# Ozone survival length in a hot-wall oxidation tube: limits and scaling

## 1. Model

An O₂/O₃ feed with ozone mole fraction $x$ enters the hot zone of a silicon oxidation tube of diameter $d$ at $z=0$. The **survival length** $z_{1/2}$ is the distance at which the flow of ozone has fallen to half its inlet value. The model has three reactions, with M any collision partner:

$$\mathrm{O_3+M}\ \underset{k_b}{\overset{k_f}{\rightleftharpoons}}\ \mathrm{O_2+O+M},\qquad \mathrm{O+O_3}\xrightarrow{k_2}2\,\mathrm{O_2}.$$

The premises are:

- The gas is ideal, with uniform temperature $T$, pressure $p$ and number density $n=p/k_BT$.
- The flow is steady plug flow: speed and composition are uniform across the tube, and there is no axial diffusion.
- O₂ is in excess ($x\ll1$), so its density $b=(1-x)n$ and the speed $u$ keep their inlet values. Section 6 lifts this premise.
- Wall and wafers consume nothing. Section 7 adds a wall loss.
- The feed contains no O atoms.

A standard volume flow $Q$, referred to $T_s$ and $p_s$, gives

$$u=\frac{4Q}{\pi d^2}\,\frac{p_s}{p}\,\frac{T}{T_s}.$$

With the number densities $c=[\mathrm{O_3}]$ and $a=[\mathrm O]$, and the inlet value $c_0=xn$, the balances are

$$u\frac{dc}{dz}=-k_fnc+k_bnba-k_2ac,\qquad u\frac{da}{dz}=k_fnc-k_bnba-k_2ac. \tag{1}$$

## 2. Dimensional analysis

Equations (1) contain three rates: $k_fn$ for dissociation, $k_bnb$ for recombination of an atom, and $k_2c_0$ for its destruction by inlet ozone. Three rates form two independent ratios, and $u$ turns a rate into a length. With $K=k_f/k_b$, which is a number density, choose

$$\varepsilon=\frac{k_2c_0}{k_bnb},\qquad \kappa=\frac{K}{b},\qquad \ell=\frac{u\,b}{2k_2Kc_0}=\frac{u}{2\varepsilon k_fn}. \tag{2}$$

Here $\varepsilon$ compares the two fates of an atom, and $\kappa$ is the equilibrium ratio of atoms to ozone. In the variables $C=c/c_0$, $A=a/(\kappa c_0)$ and $\xi=z/\ell$, equations (1) become

$$2\varepsilon\frac{dC}{d\xi}=-C+A-\varepsilon AC,\qquad 2\varepsilon\kappa\frac{dA}{d\xi}=C-A-\varepsilon AC. \tag{3}$$

Their sum is the balance of odd oxygen, O plus O₃:

$$\frac{d}{d\xi}(C+\kappa A)=-AC. \tag{4}$$

The flow $Q$ enters through $\ell$ and appears in neither $\varepsilon$ nor $\kappa$. With an inert wall, the survival length is therefore proportional to $Q/d^2$ for any $\varepsilon$ and $\kappa$.

## 3. Fast equilibrium with few atoms

For $\varepsilon\to0$, equations (3) give $A=C$, the O–O₂–O₃ equilibrium. If also $\kappa\to0$, equation (4) reads $dC/d\xi=-C^2$, so

$$[\mathrm{O_3}](z)=\frac{[\mathrm{O_3}]_0}{1+z/\ell},\qquad z_{1/2}=\ell\qquad(\varepsilon\ll1,\ \kappa\ll1). \tag{5}$$

The time $\ell/u=(1-x)/(2k_2Kx)$ does not depend on pressure. At fixed composition and standard flow $u\propto1/p$, and hence $\ell\propto1/p$.

Position has two regimes, with the crossover at $z=\ell$. Near the inlet, $C\simeq1-\xi+\xi^2$. Far downstream,

$$c\simeq\frac{ub}{2k_2Kz}\left(1-\frac{\ell}{z}\right),\qquad a\simeq\frac{u}{2k_2z}\left(1-\frac{\ell}{z}\right).$$

The inlet ozone density has dropped out of both leading terms, and $K$ has dropped out of that for the atoms. 

## 4. The parameter ε: from second to first order

The second of equations (3) relaxes $A$ toward

$$A=\frac{C}{1+\varepsilon C}$$

over a distance $\Delta\xi=2\varepsilon\kappa/(1+\varepsilon C)$. In this steady state the ratio of atoms to ozone is $\eta=\kappa/(1+\varepsilon C)$. For $\eta\ll1$ the term $\kappa A$ drops out of (4), leaving

$$\frac{dC}{d\xi}=-\frac{C^2}{1+\varepsilon C}. \tag{6}$$

Ozone then decays over a distance $(1+\varepsilon C)/C$. The ratio of $\Delta\xi$ to this distance is below $2\eta$, so the single condition $\eta\ll1$ also justifies the steady state. Separating variables gives

$$\xi=\frac1C-1+\varepsilon\ln\frac1C,\qquad z_{1/2}=\ell\,(1+\varepsilon\ln2). \tag{7}$$

**Small ε.** Inserting $C=1/(1+\xi)$ in the logarithm gives

$$C\simeq\frac{1}{1+\xi}+\varepsilon\,\frac{\ln(1+\xi)}{(1+\xi)^2}. \tag{8}$$

The correction is positive, because the destruction step holds the atoms below their equilibrium density.

**Large ε.** The natural length is now $\ell_1=\varepsilon\ell=u/(2k_fn)$. With $\sigma=z/\ell_1$, equation (7) reads $\sigma=\ln(1/C)+(1/C-1)/\varepsilon$. Inserting $C=e^{-\sigma}$ in the last term gives

$$C\simeq e^{-\sigma}\left(1+\frac{e^{\sigma}-1}{\varepsilon}\right),\qquad e^\sigma\ll\varepsilon.$$

The decay is first order: each dissociation removes one ozone molecule, and the atom it releases removes a second. By (6), second-order decay returns once $C$ falls below $1/\varepsilon$.

**Crossover.** The two terms of $z_{1/2}$ are equal at $\varepsilon\ln2=1$. At fixed composition $\varepsilon\propto1/p$, so

$$z_{1/2}=\ell\left(1+\frac{p_c}{p}\right),\qquad p_c=\frac{k_BT\,k_2\,x\ln2}{k_b(1-x)},\qquad \frac{d\ln z_{1/2}}{d\ln p}=-\frac{p+2p_c}{p+p_c}. \tag{9}$$

At fixed standard flow the pressure exponent is $-1$ for $p\gg p_c$, $-3/2$ at $p_c$, and $-2$ for $p\ll p_c$.

## 5. The parameter κ: atoms as a reservoir

Take $\varepsilon\to0$ at finite $\kappa$. Near the inlet, on the scale $\xi\sim\varepsilon$, the destruction terms drop out of (3), and $C+\kappa A=1$. Eliminating $A$ leaves a linear equation whose solution is

$$C=\frac{1+\kappa e^{-z/\ell_e}}{1+\kappa},\qquad \ell_e=\frac{u}{k_fn+k_bnb}. \tag{10}$$

Beyond this entrance layer $A=C$, and (4) becomes $(1+\kappa)\,dC/d\xi=-C^2$, starting from $C=1/(1+\kappa)$. Therefore

$$C=\frac{1+\kappa}{(1+\kappa)^2+\xi}. \tag{11}$$

**Small κ.** Expanding (11) gives

$$C\simeq\frac1{1+\xi}+\kappa\,\frac{\xi-1}{(1+\xi)^2}.$$

Ozone is first lowered by filling the atom reservoir and later raised by drawing on it. The first-order term vanishes at $\xi=1$, and setting $C=1/2$ in (11) gives $z_{1/2}=\ell(1-\kappa^2)$ for $\kappa<1$.

**Large κ.** For $\kappa>1$ the half point lies inside the entrance layer, so the crossover is at $\kappa=1$. Equation (10) gives

$$z_{1/2}=\ell_e\ln\frac{2\kappa}{\kappa-1}\simeq\frac{u}{k_fn}\left(\ln2+\frac{1-\ln2}{\kappa}\right),$$

where the last form holds for $\kappa\gg1$.

Both $\varepsilon$ and $\kappa$ vary as $1/p$, so their ratio $\varepsilon/\kappa=k_2x/k_f$ is set by temperature and feed. Since $\eta<\kappa/(\varepsilon C)$, equation (7) holds at every pressure as long as $C\gg k_f/(k_2x)$.

## 6. The parameter x: rich feeds

Keep $\varepsilon,\kappa\to0$ and let $x$ be finite, with $u$ and $\ell$ denoting inlet values. Let $f$ be the surviving fraction of the ozone flow. Each ozone molecule lost makes $3/2$ molecules of O₂. The total flow thus grows by the factor $1+\alpha(1-f)$ and the O₂ flow by $1+\beta(1-f)$, where

$$\alpha=\frac x2,\qquad \beta=\frac{3x}{2(1-x)}.$$

The local loss rate per volume is $2k_2K[\mathrm{O_3}]^2/[\mathrm{O_2}]$. Each density is $n$ times that species' share of the total flow, so

$$\frac{df}{d\xi}=-\frac{f^2}{[1+\alpha(1-f)]\,[1+\beta(1-f)]}.$$

Integration from $f=1$ to $f=1/2$ gives

$$\frac{z_{1/2}}{\ell}=1+(\alpha+\beta)(1-\ln2)+\alpha\beta\left(\tfrac32-2\ln2\right). \tag{12}$$

**Small x.** Here $\alpha+\beta\simeq2x$, so $z_{1/2}\simeq\ell\,[1+2x(1-\ln2)]$.

**Large x.** As $x\to1$, $\ell$ vanishes while $\ell\beta$ stays finite, and

$$z_{1/2}\simeq\frac{u}{2k_2K}\left[\tfrac{21}{8}-3\ln2+\left(\tfrac38+\ln2\right)(1-x)\right].$$

Here the limit $\varepsilon,\kappa\to0$ is taken before $x\to1$. The crossover, where the added terms in (12) sum to one, is at $x=$ 0.637.

## 7. Wall loss

Return to $x\ll1$ and $\eta\ll1$. Let the wall destroy a fraction $\gamma\ll1$ of the ozone molecules that strike it, with atoms unaffected and the cross-section still uniform. Kinetic theory gives the wall flux $c\bar v/4$, with $\bar v=\sqrt{8k_BT/\pi m}$ for molecular mass $m$. The surface-to-volume ratio is $4/d$, so the loss rate is $k_w=\gamma\bar v/d$, and (6) becomes

$$\frac{dC}{d\xi}=-\frac{C^2}{1+\varepsilon C}-WC,\qquad W=\frac{k_w\ell}{u}. \tag{13}$$

At fixed $\gamma$, the group $W$ depends on neither pressure nor flow. For $\varepsilon\to0$, equation (13) is linear in $1/C$, with the solution

$$C=\frac{W}{(1+W)e^{W\xi}-1},\qquad z_{1/2}=\frac{\ell}{W}\ln\frac{1+2W}{1+W}.$$

**Small W.** The survival length is $z_{1/2}\simeq\ell(1-3W/2)$.

**Large W.** It is $z_{1/2}\simeq(u/k_w)\,[\ln2-1/(2W)]$. The crossover is at $W=1$, where wall and gas losses are equal at the inlet.

At finite $\varepsilon$ the inlet ratio of wall loss to gas loss is $W(1+\varepsilon)$. For $W<1$ it reaches one at

$$p_w=\frac{W}{1-W}\,\frac{p_c}{\ln2}.$$

As $p\to0$, $\varepsilon$ grows at fixed $W$, so the wall term dominates (13) and the survival length approaches $u\ln2/k_w\propto1/p$. With $W\ll1$, falling pressure therefore takes the exponent from $-1$ toward $-2$ and back to $-1$.

## 8. Numbers at atmospheric pressure

Take a feed with $x=$ 0.005 at $p=$ 101325 Pa and $T=$ 500 K. The tube has $d=$ 5 cm, with a wafer at $z=$ 50 cm. The flow is $Q=$ 100 cm³/s, referred to 273.15 K and 101325 Pa.

The rate coefficients are assumed parameters of a model gas, so the results below are the model's:

$$k_f=\nu_fe^{-E_f/k_BT},\qquad k_2=\nu_2e^{-E_2/k_BT},\qquad k_b=k_{b0}\,(T_r/T)^2.$$

The assumed values are $\nu_f=$ 10⁻⁹ cm³/s, $E_f=$ 1.0 eV, $\nu_2=$ 10⁻¹¹ cm³/s, $E_2=$ 0.2 eV, and $k_{b0}=$ 6 × 10⁻³⁴ cm⁶/s at $T_r=$ 300 K. Where wall loss is included, it uses an assumed $\gamma=$ 10⁻⁶ and the mass $m=$ 48 amu.

These inputs give $u=$ 9.32 cm/s, $K=$ 3.85 × 10¹⁴ cm⁻³ and $\ell/u=$ 2.68 s, so that **$\ell=$ 25.0 cm**. The table lists each leading correction with the other three groups set to zero.

| Group | Value | Crossover | Leading term in $z_{1/2}/\ell-1$ | Size |
|---|---|---|---|---|
| $\varepsilon$ | 0.153 | 1.44 | $\varepsilon\ln2$ | 0.106 |
| $\kappa$ | 2.64 × 10⁻⁵ | 1 | $-\kappa^2$ | −6.97 × 10⁻¹⁰ |
| $x$ | 0.005 | 0.637 | $2x(1-\ln2)$ | 0.00307 |
| $W$ | 0.0251 | 1 | $-3W/2$ | −0.0377 |

All four groups lie below their crossovers, and $\varepsilon$ supplies the largest correction. With an inert wall, (7) gives $z_{1/2}=$ 27.6 cm. Integrating (13) with the wall loss gives 26.5 cm. The wall group would reach $W=1$ at $\gamma=$ 3.98 × 10⁻⁵.

With an inert wall, the surviving fraction at the wafer is 0.333 from (5), 0.3516 from (8), and 0.3517 from solving (7). The steady-state atom density there is 6.47 × 10¹¹ cm⁻³.

**Pressure.** The crossover is $p_c=$ 10.7 kPa. Down to $C=1/2$, $\eta$ stays below 3.45 × 10⁻⁴ at every pressure, so (7) and (9) apply. The same feed and standard flow, with an inert wall, give:

| $p$ (kPa) | $\varepsilon$ | $\ell$ (m) | $z_{1/2}$ (m) | Pressure exponent | $C$ at the wafer |
|---|---|---|---|---|---|
| 101 | 0.153 | 0.250 | 0.276 | −1.10 | 0.352 |
| 10 | 1.55 | 2.53 | 5.24 | −1.52 | 0.926 |
| 1 | 15.5 | 25.3 | 297 | −1.91 | 0.999 |

Scaling the last row's $z_{1/2}$ to atmospheric pressure as $1/p$ would overestimate the survival length by a factor of 10.6. With the assumed $\gamma$, wall loss exceeds gas loss at the inlet below $p_w=$ 0.399 kPa.

Compared with the fast-equilibrium length $\ell\propto1/p$, the survival length is nearly the same at high pressure but much longer below $p_c$, as the plot shows for $T=$ 500 K, $x=$ 0.005, $d=$ 5 cm and $Q=$ 100 cm³/s. With an inert wall, the pressure exponent steepens from $-1$ toward $-2$ as the pressure falls. With the assumed $\gamma=$ 10⁻⁶, it returns toward $-1$ below $p_w$, where the curve approaches the wall limit $u\ln2/k_w$, which is 27.6 times $\ell$.

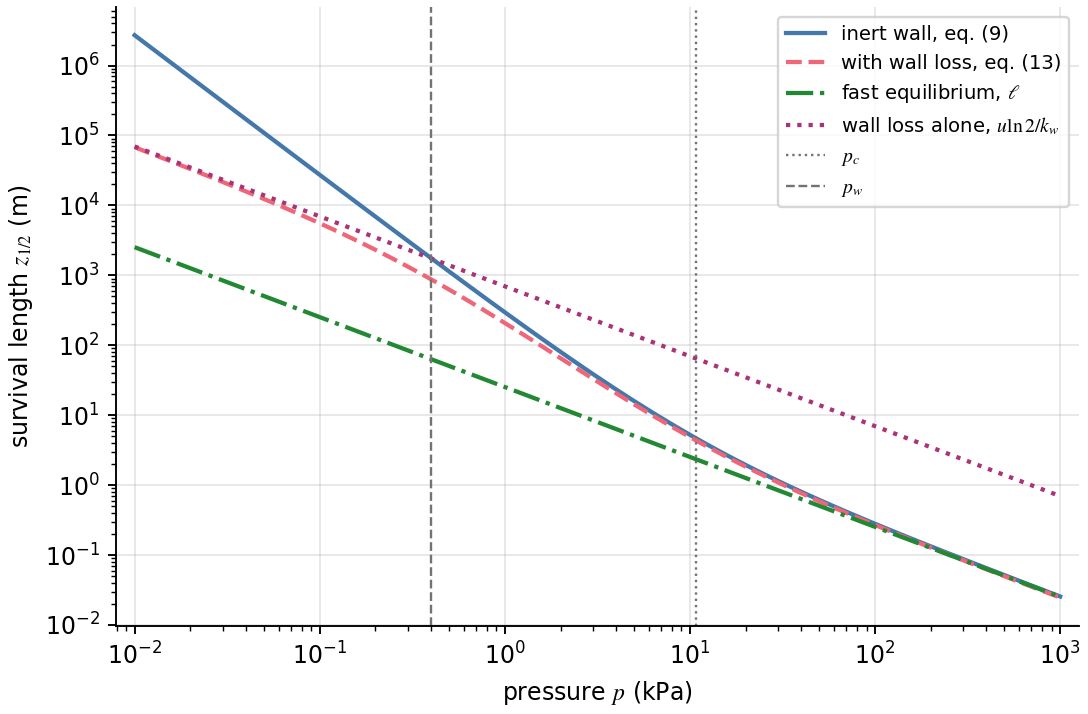

**Feed and flow.** At atmospheric pressure, $\varepsilon\ln2$ reaches one at $x=$ 0.0453. A richer feed thus leaves fast equilibrium before it reaches the crossover of (12). At the original composition and with an inert wall, delivering half the ozone to the wafer takes $Q=$ 181 cm³/s.

**Temperature.** At fixed pressure, feed and standard flow, the assumed coefficients give

$$\ell\propto T^{-1}e^{(E_f+E_2)/k_BT},\qquad \varepsilon\propto T^3e^{-E_2/k_BT}.$$

Hence $d\ln\ell/d\ln T=-1-(E_f+E_2)/k_BT$, which is −28.9 at 500 K, and a rise of 12.3 K halves $\ell$. The crossover $\varepsilon\ln2=1$ is reached at 690 K, where $\ell$ has shrunk to 0.0843 mm. For this tube, feed and flow at atmospheric pressure, heating the model gas moves the half point far upstream of the wafer before it changes the order of the decay.